Dear colleague,

The spin splitting you want to estimate comes from one term in the conduction-band Hamiltonian,

$$H_{\rm so}=r\,\boldsymbol\sigma\cdot(\mathbf k\times\nabla V),\qquad r=\frac{P^2}{3}\left[\frac1{E_0^2}-\frac1{(E_0+\Delta_0)^2}\right].$$

Below I derive it twice, first by eliminating the valence bands and then from the position operator of a conduction electron. After that I list the premises of each route and apply the result to a model of your layer.

## Model and conventions

$V(\mathbf r)$ is the potential energy of the electron, so $\nabla V=e\boldsymbol{\mathcal E}$ with $e>0$ and electric field $\boldsymbol{\mathcal E}$. The operator $\mathbf k=-i\nabla$ acts on envelopes, $\boldsymbol\sigma$ are the Pauli matrices, and there is no magnetic field. Repeated indices are summed.

The band-edge functions are $|S\rangle$ and $|X\rangle,|Y\rangle,|Z\rangle$, each with two spins. The $\Gamma_6$ edge lies at energy 0, $\Gamma_8$ at $-E_0$ and $\Gamma_7$ at $-E_0-\Delta_0$, with $E_0,\Delta_0>0$. The coupling is

$$\langle S|H|j\rangle=iPk_j,\qquad j=X,Y,Z,$$

with real $P$ and diagonal in spin. Free-electron kinetic terms and remote bands are left out. The smooth potential $V$ multiplies the unit matrix in all eight bands.

Call the $2\times6$ coupling block $T$, and let $G$ be the $6\times6$ matrix with eigenvalue $E_0$ on $\Gamma_8$ and $E_0+\Delta_0$ on $\Gamma_7$. The Hamiltonian is then

$$H=\begin{pmatrix}V&T\\T^\dagger&V-G\end{pmatrix}.$$

## First derivation: eliminating the valence bands

**Projectors.** On the $p$-like functions the orbital angular momentum is $(L_l)_{jk}=-i\epsilon_{ljk}$. The operator $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ on $\Gamma_8$ (total angular momentum $3/2$) and $-2$ on $\Gamma_7$ (total angular momentum $1/2$). The projectors are therefore $(2+\mathbf L\cdot\boldsymbol\sigma)/3$ and $(1-\mathbf L\cdot\boldsymbol\sigma)/3$, or in components

$$(\Pi_8)_{jk}=\tfrac13(2\delta_{jk}-i\epsilon_{jkl}\sigma_l),\qquad(\Pi_7)_{jk}=\tfrac13(\delta_{jk}+i\epsilon_{jkl}\sigma_l).$$

Since $G^{-2}=\Pi_8/E_0^2+\Pi_7/(E_0+\Delta_0)^2$, we have

$$P^2(G^{-2})_{jk}=b\,\delta_{jk}-i\,r\,\epsilon_{jkl}\sigma_l,\qquad b=\frac{P^2}{3}\left[\frac2{E_0^2}+\frac1{(E_0+\Delta_0)^2}\right],$$

with $r$ as given at the start. The relative minus sign in $r$ comes from the opposite spin parts of the two projectors.

**Elimination.** The lower six rows of $H\Psi=E\Psi$ give $\psi_v=(E-V+G)^{-1}T^\dagger\psi_c$. Inserting this in the upper two rows gives

$$E\psi_c=V\psi_c+T(E-V+G)^{-1}T^\dagger\psi_c.$$

Measure energies so that $E-V$ is small compared with $E_0$ where the envelope lives. Because $V$ commutes with $G$, the expansion to first order is

$$(E-V+G)^{-1}\simeq G^{-1}-(E-V)G^{-2}.$$

Collecting the terms with $E$ on the left,

$$E\,N\psi_c=\left(V+TG^{-1}T^\dagger+TVG^{-2}T^\dagger\right)\psi_c,\qquad N=1+TG^{-2}T^\dagger.$$

**Normalisation.** The factor $N$ accounts for the weight of the state in the valence bands, because $\langle\psi_c|N|\psi_c\rangle$ is the full norm to second order in $P$. The normalised envelope is $\varphi=N^{1/2}\psi_c$. Multiplying the equation from the left by $N^{-1/2}$ and keeping second order in $P$ gives an ordinary eigenvalue problem $E\varphi=H_c\varphi$ with

$$H_c=V+TG^{-1}T^\dagger+TVG^{-2}T^\dagger-\tfrac12\{TG^{-2}T^\dagger,V\}.$$

**Spin part.** In $TG^{-1}T^\dagger$ and $TG^{-2}T^\dagger$ the spin matrices multiply $\epsilon_{jkl}k_jk_k$, which vanishes because the components of $\mathbf k$ commute. The normalisation term therefore carries no spin. What remains is

$$H_{\rm so}=-i\,r\,\epsilon_{jkl}\,\sigma_l\,k_jVk_k.$$

Move $k_j$ to the right through $V$ with $[k_j,V]=-i\,\partial_jV$:

$$\epsilon_{jkl}k_jVk_k=-i\,\epsilon_{jkl}(\partial_jV)k_k=-i(\nabla V\times\mathbf k)_l.$$

Hence

$$H_{\rm so}=-r\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf k)=r\,\boldsymbol\sigma\cdot(\mathbf k\times\nabla V).$$

In the last step the order of $\mathbf k$ and $\nabla V$ does not matter, since $\nabla\times\nabla V=0$.

**Spin-independent part.** The remaining potential terms combine to

$$b\left(k_jVk_j-\tfrac12\{k^2,V\}\right)=-\tfrac b2[k_j,[k_j,V]]=\tfrac b2\nabla^2V,$$

which vanishes for a uniform gradient.

## Second derivation: the position operator in the conduction band

**Projected position.** Now take a uniform gradient, $V=\mathbf F\cdot\mathbf r$, and work in the $\mathbf k$ representation, where $\mathbf r=i\nabla_{\mathbf k}$. Let $|u_s(\mathbf k)\rangle$ be the two conduction states of the crystal without $V$, and write a conduction packet as $\Psi=\sum_s\varphi_s(\mathbf k)|u_s(\mathbf k)\rangle$. The derivative acts on the amplitudes and on the states, so within the conduction band

$$\mathbf r\;\to\;i\nabla_{\mathbf k}+\mathbf A,\qquad \mathbf A_{ss'}=i\langle u_s|\nabla_{\mathbf k}u_{s'}\rangle.$$

The potential energy thus acquires the extra term $\mathbf F\cdot\mathbf A$. Matrix elements of $V$ between conduction and valence states change the energy at second order in $\mathbf F$, which I drop.

**Form of $\mathbf A$.** Let $\mathcal P(\mathbf k)$ be the projector on the conduction states at $\mathbf k$, and choose

$$|u_s\rangle=\mathcal P|Ss\rangle\,\langle S|\mathcal P|S\rangle^{-1/2},$$

where the last factor is a $2\times2$ matrix in spin, with the sum over its spin index understood. This choice respects the symmetries of the model. The model is invariant under joint rotations of $\mathbf k$, orbitals and spin, so up to first order in $\mathbf k$ the vector $\mathbf A$ can contain $\boldsymbol\sigma$, $\mathbf k$ and $\boldsymbol\sigma\times\mathbf k$. Position is even under time reversal, while $\boldsymbol\sigma$ and $\mathbf k$ are odd. This leaves

$$\mathbf A=\lambda\,\boldsymbol\sigma\times\mathbf k .$$

**One matrix element fixes $\lambda$.** Since $\nabla_{\mathbf k}\times(\boldsymbol\sigma\times\mathbf k)=2\boldsymbol\sigma$, the spin-up diagonal element of the $z$ component of the curl is $2\lambda$. The mixed second derivatives cancel in the curl, so at $\mathbf k=0$

$$2\lambda=i\left(\langle\partial_xu_\uparrow|\partial_yu_\uparrow\rangle-\langle\partial_yu_\uparrow|\partial_xu_\uparrow\rangle\right)=-2\,{\rm Im}\langle\partial_xu_\uparrow|\partial_yu_\uparrow\rangle.$$

First-order perturbation theory gives

$$|\partial_xu_\uparrow\rangle=-iP\,G^{-1}|X\uparrow\rangle,\qquad|\partial_yu_\uparrow\rangle=-iP\,G^{-1}|Y\uparrow\rangle,$$

and therefore $\langle\partial_xu_\uparrow|\partial_yu_\uparrow\rangle=P^2\langle X\uparrow|G^{-2}|Y\uparrow\rangle$.

**Angular-momentum weights.** Use $|\pm1\rangle=\mp(|X\rangle\pm i|Y\rangle)/\sqrt2$, or inverted,

$$|X\rangle=\frac{|-1\rangle-|+1\rangle}{\sqrt2},\qquad|Y\rangle=\frac{i(|+1\rangle+|-1\rangle)}{\sqrt2}.$$

The state $|+1\rangle\uparrow$ has total projection $3/2$ and belongs entirely to $\Gamma_8$. The state $|-1\rangle\uparrow$ has projection $-1/2$, and its Clebsch–Gordan weights are $1/3$ in $\Gamma_8$ and $2/3$ in $\Gamma_7$. The expectation values of $G^{-2}$ are

$$g_+=\frac1{E_0^2},\qquad g_-=\frac1{3E_0^2}+\frac2{3(E_0+\Delta_0)^2}.$$

The two states have different total projections, so $G^{-2}$ does not mix them, and $\langle X\uparrow|G^{-2}|Y\uparrow\rangle=-\tfrac i2(g_+-g_-)$. It follows that

$$2\lambda=P^2(g_+-g_-)=\frac{2P^2}{3}\left[\frac1{E_0^2}-\frac1{(E_0+\Delta_0)^2}\right],$$

that is, $\lambda=r$. The extra energy is

$$\mathbf F\cdot\mathbf A=r\,(\boldsymbol\sigma\times\mathbf k)\cdot\nabla V=r\,\boldsymbol\sigma\cdot(\mathbf k\times\nabla V),$$

the same term with the same sign. In this picture the electron sits at a position displaced by $r\,\boldsymbol\sigma\times\mathbf k$, and the displacement costs energy in a potential gradient.

## What each route assumes

**Both routes** use the eight-band model with the three parameters $E_0$, $\Delta_0$ and $P$, the $\Gamma_6$ edge on top, and no magnetic field. Both take $V$ as smooth enough not to couple different band-edge functions directly.

**The elimination** keeps second order in $Pk/E_0$ and first order in $(E-V)/E_0$. It does not need a uniform gradient, and it also delivers the term in $\nabla^2V$.

**The position-operator route** needs a uniform gradient and keeps first order in it. It keeps first order in $\mathbf k$ in the displacement and relies on the rotational and time-reversal symmetry of the model. It does not expand in $E-V$.

## Using it for your layer

For Hg$_{1-x}$Cd$_x$Te with $x=$ 0.2 I use a model narrow-gap layer. Its parameters are assumed, so the numbers below belong to the model:

| Assumed parameter | Value |
|---|---|
| $E_0$ | 0.1 eV |
| $\Delta_0$ | 1 eV |
| $P$ | 8 eV Å |

They give $r=$ 21.2 nm². The $\Gamma_7$ term removes a fraction 0.0083 of the $\Gamma_8$ term. For $\Delta_0\to0$ the two cancel, with $r\to2P^2\Delta_0/(3E_0^3)$, so the effect needs the valence-band spin–orbit splitting.

$\Delta_0$ is varied in the figure, which shows $r$ at fixed $E_0=$ 0.1 eV and $P=$ 8 eV Å, together with its two limits. The full coefficient rises linearly at small $\Delta_0$ and levels off at the $\Gamma_8$ term $P^2/(3E_0^2)$. The limiting lines cross at $\Delta_0=E_0/2$, here 0.05 eV, where the full $r$ lies clearly below both.

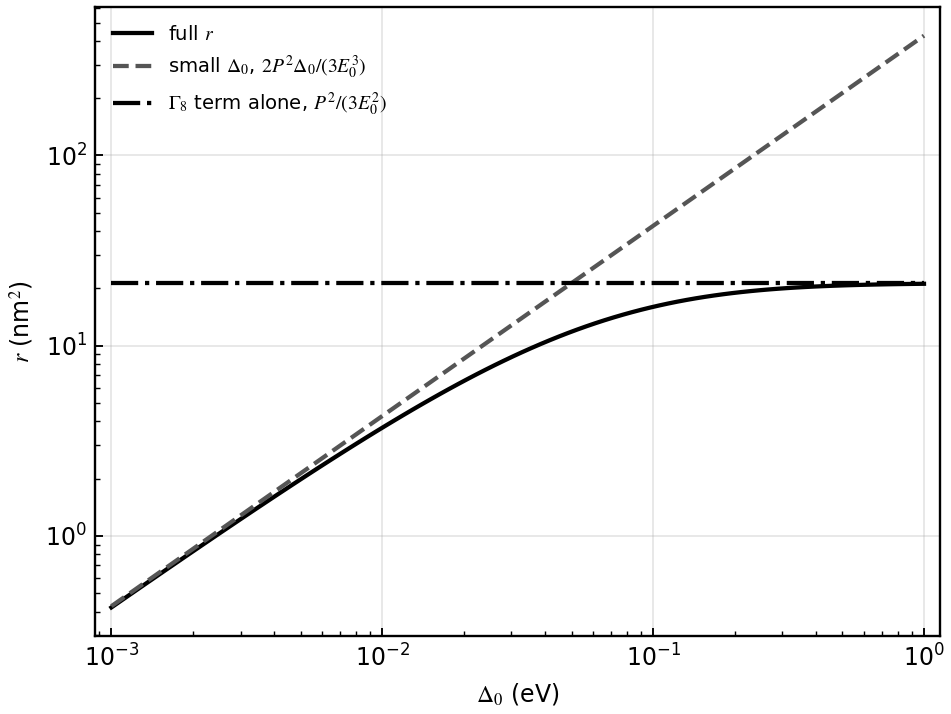

For an electron in vacuum, the Pauli spin–orbit term $(\hbar/4m_0^2c^2)\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)$ has the same form with coefficient $-\hbar^2/4m_0^2c^2$. Its magnitude is 3.73 × 10⁻⁶ Å², against 2120 Å² in the model layer, and its sign is opposite.

**Which gradient counts.** Suppose the layer has a conduction-edge profile $V_c(z)$ and a common profile $V_v(z)$ for both valence edges. In the elimination, the potential between $T$ and $T^\dagger$ is then $V_v$, while $V_c$ enters beside it through the spin-free normalisation term. Taking $E-V_v$ as small compared with $E_0$, the spin term becomes

$$H_{\rm so}=r\,(\partial_zV_v)(\sigma_xk_y-\sigma_yk_x).$$

In a bound state of the spin-independent Hamiltonian, first-order perturbation theory gives energies $\pm\alpha k_\parallel$, with $k_\parallel$ the in-plane wave number and

$$\alpha=r\,\langle\partial_zV_v\rangle,\qquad\text{splitting}=2|\alpha|k_\parallel.$$

This matters when you choose the field to insert. If one potential $V=V_c=V_v$ provides all the confinement and the mass is constant, then $\langle[k_z,H]\rangle=0$ in a bound state. That means $\langle\partial_zV\rangle=0$, and the first-order splitting vanishes. A splitting at this order needs a valence-edge profile whose mean gradient is nonzero in the conduction state.

**Example.** Let $V_c$ confine the electron, and let $V_v$ have a uniform slope, assumed to be 0.5 meV/nm. Then $\alpha=$ 10.6 meV nm. At an assumed $k_\parallel=$ 0.01 nm⁻¹ the splitting is 0.212 meV. The in-plane expansion parameter there is $(Pk_\parallel/E_0)^2=$ 0.0064.

To adapt the estimate, replace $E_0$, $\Delta_0$ and $P$ by values for your layer, and average the slope of the valence edges over the conduction envelope. The gap enters $r$ as an inverse square when $\Delta_0\gg E_0$, so in that regime a relative error in $E_0$ appears doubled in $\alpha$.